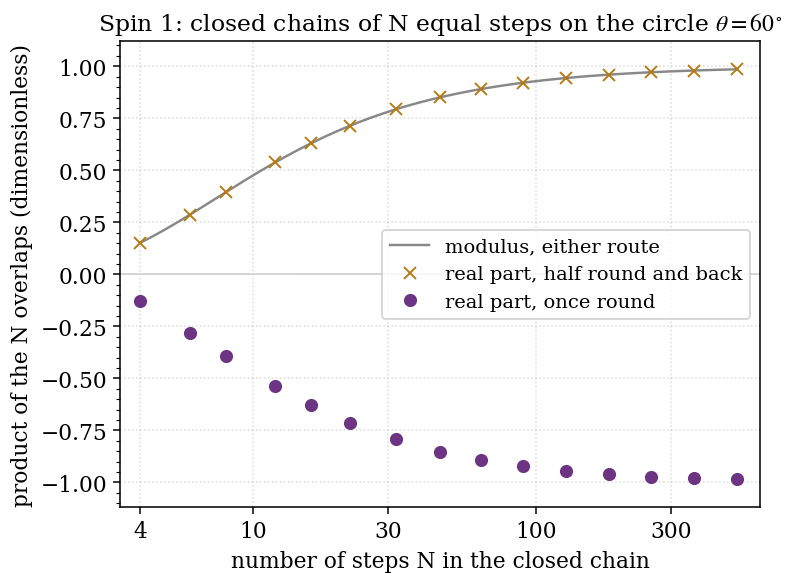

Hi Tomasi,

For your spin-1 closed chain on the 60° circle, use about 150 steps if you can accept a 5% loss of amplitude, and keep the complex phases of the overlaps whatever N you choose.

Each plotted value is an exact product of overlaps between spin states pointing along successive directions. Both routes take N equal steps, so their moduli are identical. Only one of them encloses any area.

To compare the two effects, go to the markers just right of N = 30. The gap between the orange cross and 1.00 is what coarse stepping costs you. The drop from that cross to the purple dot below it is what the enclosed area does, and it is roughly eight times as large. Moduli alone would put both routes on the grey curve.

More steps shrink only the first effect. For long chains the loss is close to $\pi^2\sin^2\theta/N$, with $\theta$ the polar angle of the circle. Here that is $7.4/N$, so a 5% loss needs $N \approx 7.4/0.05 \approx 150$, and halving the loss doubles the work. The sign stays: the phase tends to the enclosed solid angle, $2\pi(1-\cos 60^\circ)=\pi$, which multiplies the product by −1.

What you can neglect is the difference between the circle and the polygon of great-circle arcs that the chain really encloses. In the real part it shows at the far left, where the first purple dot sits slightly closer to zero than its cross. By N = 8 it changes the real part by less than 1%, although the phase itself is still 7° short of 180°. At 150 steps you can forget it.

The clean minus sign belongs to this circle. On the equator the same spin would pick up $2\pi$, hence no sign change, so redo the phase estimate if you move $\theta$.

Best,
Ines